# Ising model on Husimi cacti of triangles and tetrahedra, with an inverse problem for proton disorder in ice

## Model and conventions

A Husimi cactus is built from clusters of $m$ sites in which every pair of sites is joined by a bond: triangles for $m=3$, tetrahedra for $m=4$. Each interior site belongs to $q\ge2$ clusters, two clusters share at most one site, and every closed loop of bonds lies within a single cluster. The sites carry spins $\sigma_i=\pm1$ with the energy

$$H=-J\sum_{\langle ij\rangle}\sigma_i\sigma_j ,$$

where each bond is counted once. The model is ferromagnetic for $J>0$ and antiferromagnetic for $J<0$. With Boltzmann's constant $k$, write

$$K=\frac{J}{kT},\qquad t=\tanh K,\qquad v=e^{2K},$$

$$P=3+4v+v^4,\qquad Q=1+4v^3+3v^4 .$$

The cactus is grown in generations from a central site, and the last generation is its boundary. A field $h$ on a spin multiplies the statistical weight by $e^{h\sigma}$. The *symmetric state* is the state without boundary fields. It is called stable if small boundary fields decay, to first order, on their way inward.

The boundary holds a finite fraction of all sites, so values per site need a convention. The energy per site $u$ is $q/m$ times the mean energy of a cluster, which is the share of an interior site. The entropy per site $s$ follows from $ds=du/T$ with $s=k\ln2$ at infinite temperature, and $f=u-Ts$ is the free energy per site.

## Results

**1. Symmetric state.** Let $z_m$ be the partition function of an isolated cluster and $c_m=\langle\sigma_i\sigma_j\rangle$ the correlation of two of its spins. Then

$$-\frac{f}{kT}=\ln2+\frac qm\ln\frac{z_m}{2^m},\qquad z_3=\frac{2(v^2+3)}{\sqrt v},\qquad z_4=\frac{2P}{v}, \tag{1}$$

and neighbouring spins of the cactus have the correlation

$$c_3=\frac{v^2-1}{v^2+3}=\frac{t}{1-t+t^2},\qquad c_4=\frac{v^4-1}{P}=\frac{t(1+t^2)}{1-2t+3t^2}. \tag{2}$$

**2. Ferromagnetic transition.** For $J>0$ the critical temperature $T_c$ is the solution of

$$\lambda\equiv(q-1)(m-1)\,c_m=1. \tag{3}$$

For $T\ge T_c$ the effect of a uniform boundary field dies away inward, and for $T<T_c$ a magnetised state exists. For triangles the condition reads

$$\frac{2(q-1)t}{1-t+t^2}=1,$$

and $q=2$ gives $kT_c/J=4/\ln5$ = 2.485. For tetrahedra with $q=2$ it reads $v^3-v^2+v-3=0$, which gives $kT_c/J$ = 4.404.

**3. Antiferromagnet.** For $J<0$ and $q=2$ the symmetric state is stable at every $T>0$ on both cacti. The residual entropy per site is

$$\frac{s_0}{k}=\ln2+\frac23\ln\frac34\quad(m=3),\qquad \frac{s_0}{k}=\frac12\ln\frac32\quad(m=4). \tag{4}$$

The two values are 0.5014 and 0.2027.

**4. Proton disorder.** The model of ice Ih used here is defined by four premises.

- $N$ oxygens form a rigid network with four bonds each, and every bond joins an "even" oxygen to an "odd" one.
- Each bond holds one proton, which sits near one end or near the other.
- An oxygen with $n$ near protons has the energy $\varepsilon(n-2)^2$ with $\varepsilon>0$, so that the ground states obey the ice rule $n=2$.
- The network is treated as free of loops, and its extensive quantities are $N$ times the values per interior oxygen (cactus approximation).

This model is the antiferromagnet with $m=4$, $q=2$ and $J=-\varepsilon/2$. With $y=\varepsilon/kT$, so that $v=e^{-y}$, its entropy and heat capacity are

$$\frac{S}{Nk}=\psi(y)=\ln\frac P2+\frac{4yv(1+v^3)}{P},\qquad \frac{C}{Nk}=\phi(y)=\frac{12y^2vQ}{P^2}. \tag{5}$$

As $T\to0$ the entropy tends to Pauling's value $S_0=Nk\ln(3/2)$.

**5. Inversion.** The logarithmic slope of the heat capacity is

$$g(y)=\frac{d\ln\phi}{d\ln y}=2-y\,(1+U-W),\qquad U=\frac{12v^3(1+v)}{Q},\qquad W=\frac{8v(1+v^3)}{P}. \tag{6}$$

It decreases strictly for $y\ge2$. Let readings $C_i$ be given at $L\ge2$ distinct temperatures $T_i$, and take as a premise that $y_i=\varepsilon/kT_i\ge2$ for all of them. Then any two readings are compatible with at most one pair $(\varepsilon,N)$.

To use all readings, minimise the sum of the squared residuals $r_i=\ln[C_i/Nk\phi(y_i)]$. With $g_i=g(y_i)$, and a bar for the mean over the readings, a minimum inside the allowed range satisfies

$$\sum_i(g_i-\bar g)\ln\frac{C_i}{k\phi(y_i)}=0,\qquad \ln N=\frac1L\sum_i\ln\frac{C_i}{k\phi(y_i)}. \tag{7}$$

The first equation contains $\varepsilon$ as its single unknown, and the second then gives $N$.

**6. Propagation of errors.** Small errors in the data enter through $\Delta_i=\delta\ln C_i+g_i\,\delta\ln T_i$. To first order in them,

$$\delta\ln\varepsilon=\sum_i\frac{g_i-\bar g}{G}\,\Delta_i,\qquad \delta\ln N=\sum_i\left[\frac1L-\frac{\bar g\,(g_i-\bar g)}{G}\right]\Delta_i, \tag{8}$$

where $G=\sum_i(g_i-\bar g)^2$. Suppose that the $\Delta_i$ are independent, with zero mean and a common standard deviation $\eta$. Let $X$ be any derived quantity with $\delta\ln X=\delta\ln N+\gamma\,\delta\ln\varepsilon$. The relative standard errors of $\varepsilon$ and $X$ are then

$$\eta_\varepsilon=\frac{\eta}{\sqrt G},\qquad \eta_X=\eta\sqrt{\frac1L+\frac{(\gamma-\bar g)^2}{G}}. \tag{9}$$

The case $\gamma=0$ covers both $N$ and $S_0$. The errors of $N$ and $\varepsilon$ have the correlation coefficient

$$\rho=-\frac{\bar g}{\sqrt{G/L+\bar g^2}}, \tag{10}$$

and the expected value of $\sum_ir_i^2/\eta^2$ is $L-2$.

## Proofs

### Symmetric state

In a cluster with total spin $M$, the sum of $\sigma_i\sigma_j$ over all pairs is $(M^2-m)/2$. A triangle has 2 states with pair sum $3$ and 6 states with pair sum $-1$. A tetrahedron has 2 states with pair sum $6$, 8 with pair sum $0$ and 6 with pair sum $-2$. Hence

$$z_3=2e^{3K}+6e^{-K},\qquad z_4=2e^{6K}+8+6e^{-2K},$$

which are the expressions in (1). The derivative $d\ln z_m/dK$ is the mean pair sum. Dividing it by the number of bonds, 3 or 6, gives (2), where the forms in $t$ follow from $v=(1+t)/(1-t)$.

Now take an outermost cluster of the cactus and sum over its $m-1$ boundary spins. By symmetry under reversal of all spins, the result is $z_m/2$ for either value of the spin that attaches the cluster. Removing the cluster therefore leaves the distribution of the remaining spins unchanged. Repeating this step strips the cactus down to any chosen cluster, whose spins thus have the distribution of an isolated cluster. This proves that (2) holds on the cactus, and it gives

$$u=-\frac qm\,J\,\frac{d\ln z_m}{dK}.$$

The Gibbs–Helmholtz relation is $d(f/kT)/dK=u/J$. Integrating it from $K=0$, where $z_m=2^m$ and $-f/kT=\ln2$, yields (1).

### Ferromagnetic transition

Consider a cluster with inner spin $\sigma_0$ whose other $m-1$ spins each feel a field $h$ from the generations farther out. Put $\theta=\tanh h$, so that $e^{h\sigma}$ is proportional to $1+\theta\sigma$. Summing over the outer spins leaves a weight proportional to $e^{b\sigma_0}$, with

$$\tanh b=\frac{\left\langle\sigma_0\prod_{j\ge1}(1+\theta\sigma_j)\right\rangle}{\left\langle\prod_{j\ge1}(1+\theta\sigma_j)\right\rangle}.$$

The averages refer to the isolated cluster, in which products of an odd number of spins average to zero. Writing $c$ for $c_m$,

$$\tanh b=\frac{2c\theta}{1+c\theta^2}\quad(m=3),\qquad \tanh b=\frac{3c\theta+p\theta^3}{1+3c\theta^2}\quad(m=4). \tag{11}$$

Here $p$ is the mean product of the four spins. That product is $-1$ for $|M|=2$ and $+1$ otherwise, so

$$p=\frac{v^4-4v+3}{P}=\frac{(v-1)^2(v^2+2v+3)}{P}\ge0 .$$

Each site has $q-1$ clusters on its outer side. The field on the next generation inward is therefore $h'=(q-1)b$, and for small $h$ equation (11) gives $h'=\lambda h$. The derivatives

$$\frac{dc_3}{dv}=\frac{8v}{(v^2+3)^2},\qquad \frac{dc_4}{dv}=\frac{4Q}{P^2}$$

are positive. Both correlations thus rise from $-1/3$ at $v=0$ through $0$ at $v=1$ towards $1$, and (3) has a single solution.

Let $\lambda>1$. Then $h'>h$ for small positive $h$. Also $|b|\le(m-1)K$, because reversing $\sigma_0$ changes the cluster energy by at most $2(m-1)J$, so $h'<h$ for large $h$. A fixed point $h>0$ lies in between, and at it the central spin has the magnetisation $\tanh(qb)>0$.

Let $0<\lambda\le1$ and $h>0$. We show that $b<(m-1)ch$. Concavity of the hyperbolic tangent gives $\tanh(ch)\ge c\theta$, and the addition formulas then give

$$\tanh(2ch)\ge\frac{2c\theta}{1+c^2\theta^2},\qquad \tanh(3ch)\ge\frac{3c\theta+c^3\theta^3}{1+3c^2\theta^2}.$$

The first bound exceeds the triangle expression in (11) because $c^2<c$. For the second, note that

$$3c^2-p=\frac{2(v^2-1)^3(v^2+3)}{P^2}\ge0\qquad(v\ge1).$$

The second bound minus the tetrahedron expression in (11), brought to a common positive denominator, has the numerator

$$\theta^3\left[9c^2-8c^3-p+3c^2\theta^2(c^2-p)\right]\ge c^2\theta^3\,(6-8c-6c^2).$$

This is positive, since $\lambda\le1$ implies $c\le1/3$. In both cases $0<h'<\lambda h\le h$, so the fields decrease to the fixed point $h=0$. Negative fields follow by spin reversal. This proves (3).

For triangles with $q=2$ the condition $c_3=1/2$ gives $v^2=e^{4K}=5$. The fixed point obeys $b=h$, and (11) yields $\theta^2=(v^2-5)/(v^2-1)$, which vanishes continuously at $T_c$. For tetrahedra with $q=2$ the condition $c_4=1/3$ becomes $v^4-2v-3=(v+1)(v^3-v^2+v-3)=0$.

### Antiferromagnet

For small fields $h_j$ that need not be equal, the same expansion gives $b=c\sum_jh_j$. The largest field magnitude in a generation is therefore multiplied by at most $|\lambda|$ at each step. For $J<0$ and $T>0$ we have $-1/3<c<0$. With $q=2$ this gives $|\lambda|<2/3$ for triangles and $|\lambda|<1$ for tetrahedra, so the symmetric state is stable.

Both clusters have 6 ground states. As $T\to0$ the ground-state energy cancels in $s=(u-f)/T$, and (1) leaves

$$\frac{s_0}{k}=\ln2+\frac qm\ln\frac{6}{2^m}.$$

Setting $q=2$ and $m=3$ or $m=4$ gives (4).

### Proton disorder

Assign a spin to each bond of the oxygen network, with $\sigma=+1$ if the proton is near the even oxygen. The four bonds of an oxygen form a tetrahedron of spins, and each spin belongs to two tetrahedra. If the four spins have the sum $M$, then $n=2+M/2$ on an even oxygen and $n=2-M/2$ on an odd one. In either case

$$\varepsilon(n-2)^2=\frac{\varepsilon M^2}{4}=\varepsilon+\frac\varepsilon2\sum_{i<j}\sigma_i\sigma_j ,$$

so $J=-\varepsilon/2$. There are two spins per oxygen, and the constant $\varepsilon$ multiplies $z_4$ by $e^{-y}=v$. By (1), the free energy $F$ of the network obeys

$$-\frac{F}{NkT}=2\ln2+\ln\frac{2P}{16}=\ln\frac P2 .$$

Since $d/dy=-v\,d/dv$, the mean energy is

$$E=-N\varepsilon\,\frac{d\ln P}{dy}=N\varepsilon\,\frac{4v(1+v^3)}{P}.$$

Then $S=(E-F)/T$ and $C=Nky^2\,d^2\ln P/dy^2$ give (5). For $y\to\infty$ we have $P\to3$ and $yv\to0$, so $\psi\to\ln(3/2)$. This is twice the entropy per spin in (4).

### Inversion

Let a prime denote $d/dv$. Differentiating $\ln\phi=\ln12+2\ln y-y+\ln Q-2\ln P$ gives (6), with $U=vQ'/Q$ and $W=2vP'/P$.

For $y\ge2$ we have $v<1/7$, and hence $P<4$ and $W<1$. The function $D=1+U-W$ is therefore positive. Because $Q$ is at least 1 and increases with $v$,

$$U'\le36v^2+48v^3<1,\qquad W'=\frac{24Q}{P^2}>\frac32 .$$

It follows that $dD/dy=v(W'-U')>0$. The product $yD$ thus increases strictly, and $g=2-yD$ decreases strictly.

The ratio of two readings does not contain $N$. For $T_i<T_j$ it obeys

$$\frac{d}{d\ln\varepsilon}\ln\frac{\phi(y_i)}{\phi(y_j)}=g_i-g_j<0,$$

so a given ratio is reached by at most one $\varepsilon$ in the allowed range. Either reading then fixes $N$. The same monotonicity makes the $g_i$ distinct, so that $G>0$.

Setting the derivatives of $\sum_ir_i^2$ with respect to $\ln N$ and $\ln\varepsilon$ to zero gives

$$\sum_ir_i=0,\qquad \sum_ig_ir_i=0. \tag{12}$$

The first condition is the formula for $\ln N$ in (7). Subtracting $\bar g$ times the first from the second removes $\ln N$ and gives the equation for $\varepsilon$.

### Propagation of errors

Start from error-free data, for which all $r_i$ vanish. Since $\delta\ln y_i=\delta\ln\varepsilon-\delta\ln T_i$, the residuals become, to first order,

$$r_i=\Delta_i-\delta\ln N-g_i\,\delta\ln\varepsilon .$$

Changes of the $g_i$ in (12) multiply these residuals and are of second order. The two conditions (12) therefore give

$$\delta\ln N=\bar\Delta-\bar g\,\delta\ln\varepsilon,\qquad G\,\delta\ln\varepsilon=\sum_i(g_i-\bar g)\Delta_i ,$$

which is (8).

For independent errors, $\bar\Delta$ has the variance $\eta^2/L$ and $\delta\ln\varepsilon$ has the variance $\eta^2/G$. The two are uncorrelated, because $\sum_i(g_i-\bar g)=0$. Writing

$$\delta\ln X=\bar\Delta+(\gamma-\bar g)\,\delta\ln\varepsilon$$

and adding the variances gives (9). The covariance of $\delta\ln N$ and $\delta\ln\varepsilon$ is $-\bar g\eta^2/G$, and dividing it by the two standard errors gives (10).

Finally, the vector of residuals is the vector of the $\Delta_i$ with its projection on the plane of $(1,\dots,1)$ and $(g_1,\dots,g_L)$ removed. The remaining $L-2$ orthogonal directions each contribute $\eta^2$ to the expected sum of squares.

## Inverse problem: defect energy and residual entropy from heat capacities

### Data

A sampling calculation of the proton configurations in a cell of model ice reports the heat capacities below. The values are made for this exercise and rounded as data are. The oxygens are held fixed, so the temperature enters through the Boltzmann weights of the protons alone.

| $i$ | $T_i$ (K) | $C_i/k$ |
|---|---|---|
| 1 | 600 | 10.4 |
| 2 | 900 | 88.9 |
| 3 | 1200 | 226 |
| 4 | 1800 | 398 |
| 5 | 2400 | 429 |

Each heat capacity has an independent relative standard error $\eta$ of 2 %, and the temperatures are taken as free of error. Neither the defect energy $\varepsilon$ nor the number $N$ of oxygens is reported. Both are to be found, together with the residual entropy of the cell, under the premises of results 4 and 5. All inferred values belong to the model.

### Solution

The coldest and the hottest reading have the ratio $C_1/C_5$ = 0.0242. Solving $\phi(y_1)/\phi(y_5)=C_1/C_5$ gives $\varepsilon$ = 0.465 eV, and either reading then gives $N$ = 781. By result 5, no other pair in the allowed range reproduces these two readings.

With all five readings, the first equation of (7) has the root $y_5$ = 2.249, which satisfies the premise $y_i\ge2$. The table lists the fit at this root. Its last two columns are the coefficients of $\Delta_i$ in (8).

| $i$ | $y_i$ | $g_i$ | fitted $C_i/k$ | $r_i$ (%) | coefficient for $\ln\varepsilon$ | coefficient for $\ln N$ |
|---|---|---|---|---|---|---|
| 1 | 8.99 | -6.99 | 10.3 | 1.2 | -0.128 | -0.150 |
| 2 | 6.00 | -3.96 | 91.0 | -2.3 | -0.037 | 0.099 |
| 3 | 4.50 | -2.37 | 224.0 | 0.9 | 0.011 | 0.230 |
| 4 | 3.00 | -0.63 | 403.8 | -1.4 | 0.063 | 0.373 |
| 5 | 2.25 | 0.27 | 422.0 | 1.7 | 0.090 | 0.447 |

The sum $\sum_ir_i^2/\eta^2$ is 3.1, against an expected value of $L-2=3$. The slopes give $\bar g$ = −2.73 and $G$ = 33.2. By (9), the relative standard errors are 0.35 % for $\varepsilon$ and 1.3 % for $N$. The inferred parameters and the residual entropy are

- $\varepsilon$ = (0.4650 ± 0.0016) eV,
- $J=-\varepsilon/2$ = (-0.2325 ± 0.0008) eV,
- $N$ = 768 ± 10,
- $S_0/k=N\ln(3/2)$ = 311 ± 4.

The correlation coefficient (10) is $\rho$ = 0.73. It is positive because $\bar g<0$: a larger $\varepsilon$ lowers the mean of $\ln\phi(y_i)$, and a larger $N$ makes up for it.

At finite temperature both parameters enter the entropy. From $T\,dS/dT=C$ it follows that $y\,d\psi/dy=-\phi$, so $S=Nk\psi$ has $\gamma=-\phi/\psi$. At $T_5$ this gives $\gamma$ = −0.67, and (5) and (9) give $S/k$ = 626 ± 7.

### What the readings determine

The coldest reading has the coefficient of largest magnitude for $\ln\varepsilon$, and the hottest has the largest for $\ln N$. The heat capacity has a maximum where $g=0$, at $y$ = 2.48, which for the fitted $\varepsilon$ is $T$ = 2176 × 1 K. A reading at that temperature does not depend on $\varepsilon$ to first order, so it measures $N$, and with it $S_0$, directly.

The plot below shows the five readings and the fitted $C/k=N\phi(\varepsilon/kT)$ on logarithmic axes, together with the curves for an $\varepsilon$ smaller and larger by 10 % at the same $N$ = 768. A change of $\varepsilon$ shifts the curve sideways, whereas a change of $N$ would shift it up or down. The three curves therefore lie far apart on the steep cold side, where the readings fix $\varepsilon$, and nearly coincide at the maximum, where they fix $N$.

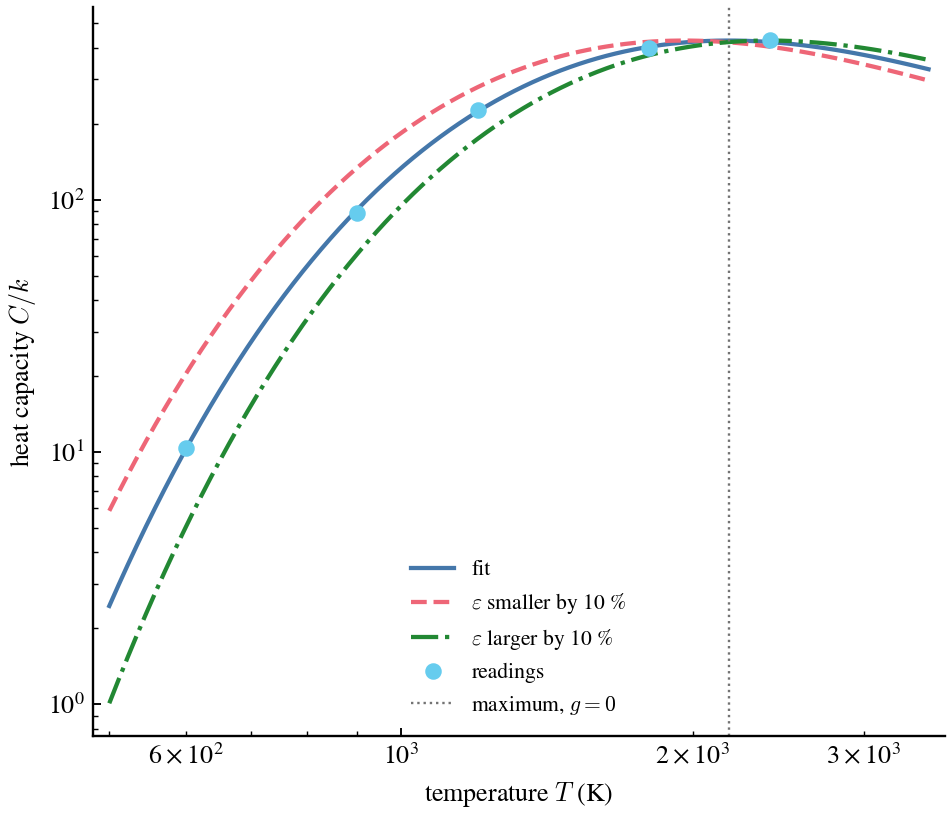

If the two coldest readings were used alone, (9) with $L=2$ and the same slopes would give relative errors of 0.93 % for $\varepsilon$ and 5.3 % for $S_0$. Both are larger than the errors of the full fit.

Errors common to all readings follow from (8) as well. A common relative error $\kappa$ in the heat capacities has $\Delta_i=\kappa$, which gives $\delta\ln\varepsilon=0$ and $\delta\ln N=\delta\ln S_0=\kappa$. A common relative error $\tau$ in the temperatures, at unchanged $C_i$, has $\Delta_i=g_i\tau$, which gives $\delta\ln\varepsilon=\tau$ and leaves $N$ and $S_0$ unchanged. In both cases the change of every $r_i$ is zero, so neither error can be detected from the residuals of the fit.